Probe pitch of greatest sensitivity to the resistance-area product: a two-mode strip model

A tunnel junction stack is modelled as two conducting sheets separated by a barrier. The top sheet has sheet resistance R_T, the bottom sheet R_B, and the barrier has resistance-area product RA. Four equally spaced probes touch the top sheet. The outer two carry the current I in and out, and the inner two read a voltage without drawing current. The measured resistance R is that voltage divided by I.

The question is which pitch x gives the largest absolute change of R when RA changes by a small fraction δ while R_T and R_B stay fixed. To first order in δ,

δR = S δ, with S = ∂R/∂ln RA at fixed x.

The task is therefore to maximise S over x. A strip with line contacts reduces the problem to two modes in one dimension and gives the answer as a logarithm.

1. The strip and its two modes

Take an infinitely long strip of width w. Each probe is a line of zero length along the strip, laid across its full width. The potentials V_T and V_B then depend on the position s along the strip alone. Ohm's law in each sheet and conservation of charge give, for a current I injected into the top sheet at s = 0,

V_T″/R_T = (V_T − V_B)/RA − (I/w) δ_D(s)
V_B″/R_B = −(V_T − V_B)/RA

where δ_D is the Dirac delta function. Two combinations decouple these equations:

D = V_T − V_B  (difference mode)
P = (R_B V_T + R_T V_B)/(R_T + R_B)  (common mode)

They obey

D″ = D/L² − (I R_T/w) δ_D(s), with L = √(RA/(R_T + R_B))
P″ = −(I R_P/w) δ_D(s), with R_P = R_T R_B/(R_T + R_B)

The difference mode decays over the length L. The common mode does not contain RA. With the current leaving symmetrically to both sides, and up to a constant in P,

D = (I R_T L/2w) exp(−|s|/L)
P = −(I R_P/2w) |s|

Since V_T = P + R_T D/(R_T + R_B), the top potential of one source is

V_T(s) = (I/2w) [−R_P |s| + A L exp(−|s|/L)], with A = R_T²/(R_T + R_B).

2. Four-probe resistance and its sensitivity

Put the source at 0, the voltage probes at x and 2x, and the drain at 3x. Superposition of source and drain gives a voltage 2[V_T(x) − V_T(2x)]. With u = x/L,

R_strip = (1/w) [R_P x + A L (e^(−u) − e^(−2u))].

At fixed x and fixed sheet resistances, L is proportional to √RA, so ∂/∂ln RA = (L/2) ∂/∂L. This gives

S_strip = (A L/w) f₁(u)
f₁(u) = ½ [(1 + u) e^(−u) − (1 + 2u) e^(−2u)].

Now vary the pitch with L held fixed:

df₁/du = ½ u e^(−u) (4 e^(−u) − 1).

The slope is positive for u < ln 4 and negative for u > ln 4. The sensitivity therefore has a single maximum, at

e^(−u) = 4 e^(−2u), that is x = L ln 4.

The maximum value is f₁(ln 4) = (3 + 4 ln 2)/32.

3. Numbers for the strip

Take RA = 5 Ω µm², R_T = 5 Ω and R_B = 20 Ω, with an assumed strip width w = 1 µm. Then

L = 0.447 µm
A = 1 Ω
best pitch x = L ln 4 = 0.620 µm

For a change of RA by 1 %, the first-order change of resistance at this pitch is 8.07 × 10⁻⁴ Ω.

4. The general statement for point probes

Now let both sheets extend without bound in the plane, and let the four probes be points on a straight line. The same two modes appear, with the second derivative replaced by the two-dimensional Laplacian. At distance r from a point source,

V_T(r) = (I/2π) [−R_P ln(r/r₀) + A K₀(r/L)],

where r₀ is an arbitrary fixed length and K₀ is the modified Bessel function of the second kind of order zero. Near the source K₀(r/L) behaves as −ln r. Since R_P + A = R_T, this expression injects the whole current I into the top sheet. The same superposition as before gives

R_sheet = (1/π) {R_P ln 2 + A [K₀(u) − K₀(2u)]}.

With K₀′ = −K₁, the sensitivity is

S_sheet = A f₂(u)
f₂(u) = (1/2π) [u K₁(u) − 2u K₁(2u)].

The identity d[z K₁(z)]/dz = −z K₀(z) then yields

df₂/du = (u/2π) [4 K₀(2u) − K₀(u)].

The stationary pitch satisfies

K₀(x/L) = 4 K₀(2x/L), with root x = 1.08 L.

This root is unique and is the maximum. Define h(z) = z K₁(z)/K₀(z). Its derivative is z (K₁² − K₀²)/K₀², which is positive because K₁ > K₀ for z > 0. The logarithmic derivative of K₀(u)/K₀(2u) is [h(2u) − h(u)]/u, so this ratio rises steadily. It starts from 1 at u → 0 and grows without bound, hence it passes 4 once. There df₂/du changes from positive to negative.

For the stated RA and sheet resistances, the best point-probe pitch is 0.482 µm. A change of RA by 1 % then changes R_sheet by 5.15 × 10⁻⁴ Ω to first order.

5. Why both conditions contain the factor 4

Write G(r) for the decaying part of the source potential, without its constant prefactor: G = L exp(−r/L) for the strip and G = K₀(r/L) for the sheets. Let H = ∂G/∂ln RA. Direct differentiation gives the same relation in both cases:

∂H/∂r = −(r/2L²) G(r).

The sensitivity is proportional to H(x) − H(2x). Its derivative with respect to pitch is

(x/2L²) [4 G(2x) − G(x)].

One factor of 2 comes from the chain rule, because the farther distance grows twice as fast as the pitch. The other comes from the factor r in ∂H/∂r, evaluated at r = 2x. The strip thus reproduces the structure G(x) = 4 G(2x) exactly, while the shape of G sets the numerical root.

The two kernels are linked by adding point sources along an infinite line:

∫ K₀(√(x² + y²)/L) dy = π L exp(−x/L), with y from −∞ to ∞.

Multiplying by I R_T/(2πw) recovers the difference mode D of the strip. Line contacts and point probes are therefore two source geometries of the same pair of sheets.

6. Comparison at equal pitch

The dimensionless sensitivities f₁ and f₂ have different prefactors, A L/w and A, so each column below is to be read downwards.

x/L | f₁, strip | f₂, sheets
1/2 | 0.0870 | 0.0360
1.08 | 0.171 | 0.0515
ln 4 = 1.39 | 0.180 | 0.0489
3 | 0.0909 | 0.0179

The strip column peaks at ln 4 and the sheet column at the Bessel root. Point probes set at the strip's pitch, x = L ln 4, keep 95.0 % of their greatest sensitivity.

The pitch x, in units of L, is varied in the figure with L and both sheet resistances held fixed, and f₁ and f₂ are each divided by their own maximum. The point-probe curve peaks at x = 1.08 L, before the strip curve at x = 1.39 L, and at large pitch it lies below the strip curve.

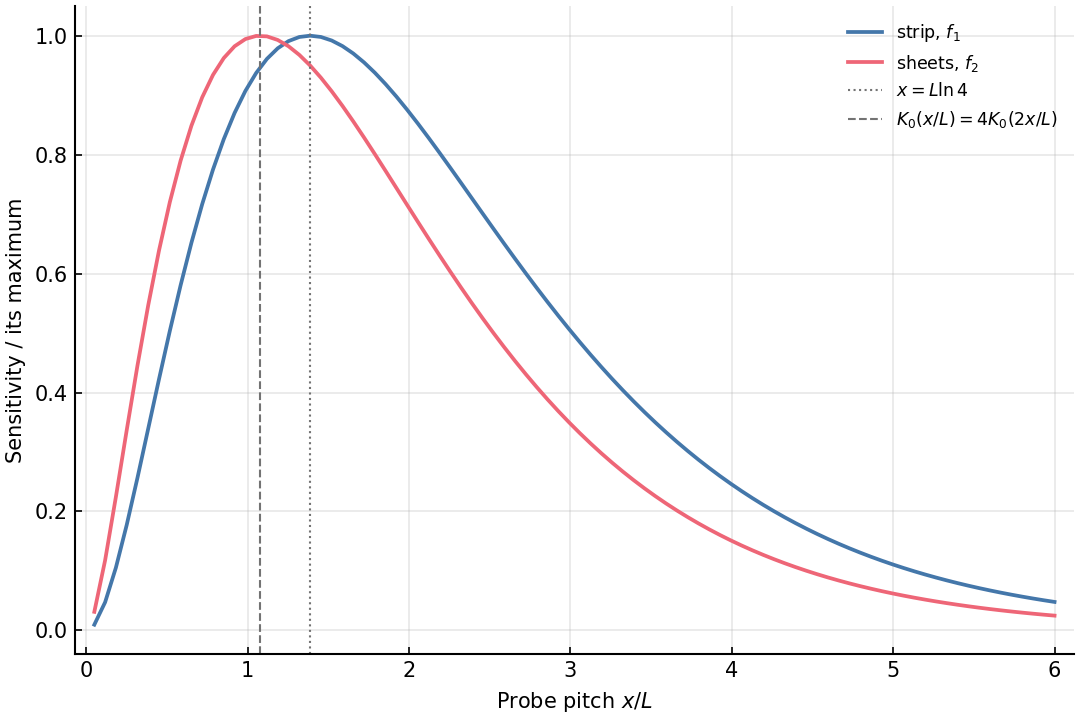

Exchanging the two sheet resistances leaves R_T + R_B, and hence L and both best pitches, unchanged. It replaces A by R_B²/(R_T + R_B). With 20 Ω on top and 5 Ω below, the change of resistance at the best pitch is larger by the factor (20/5)² = 16.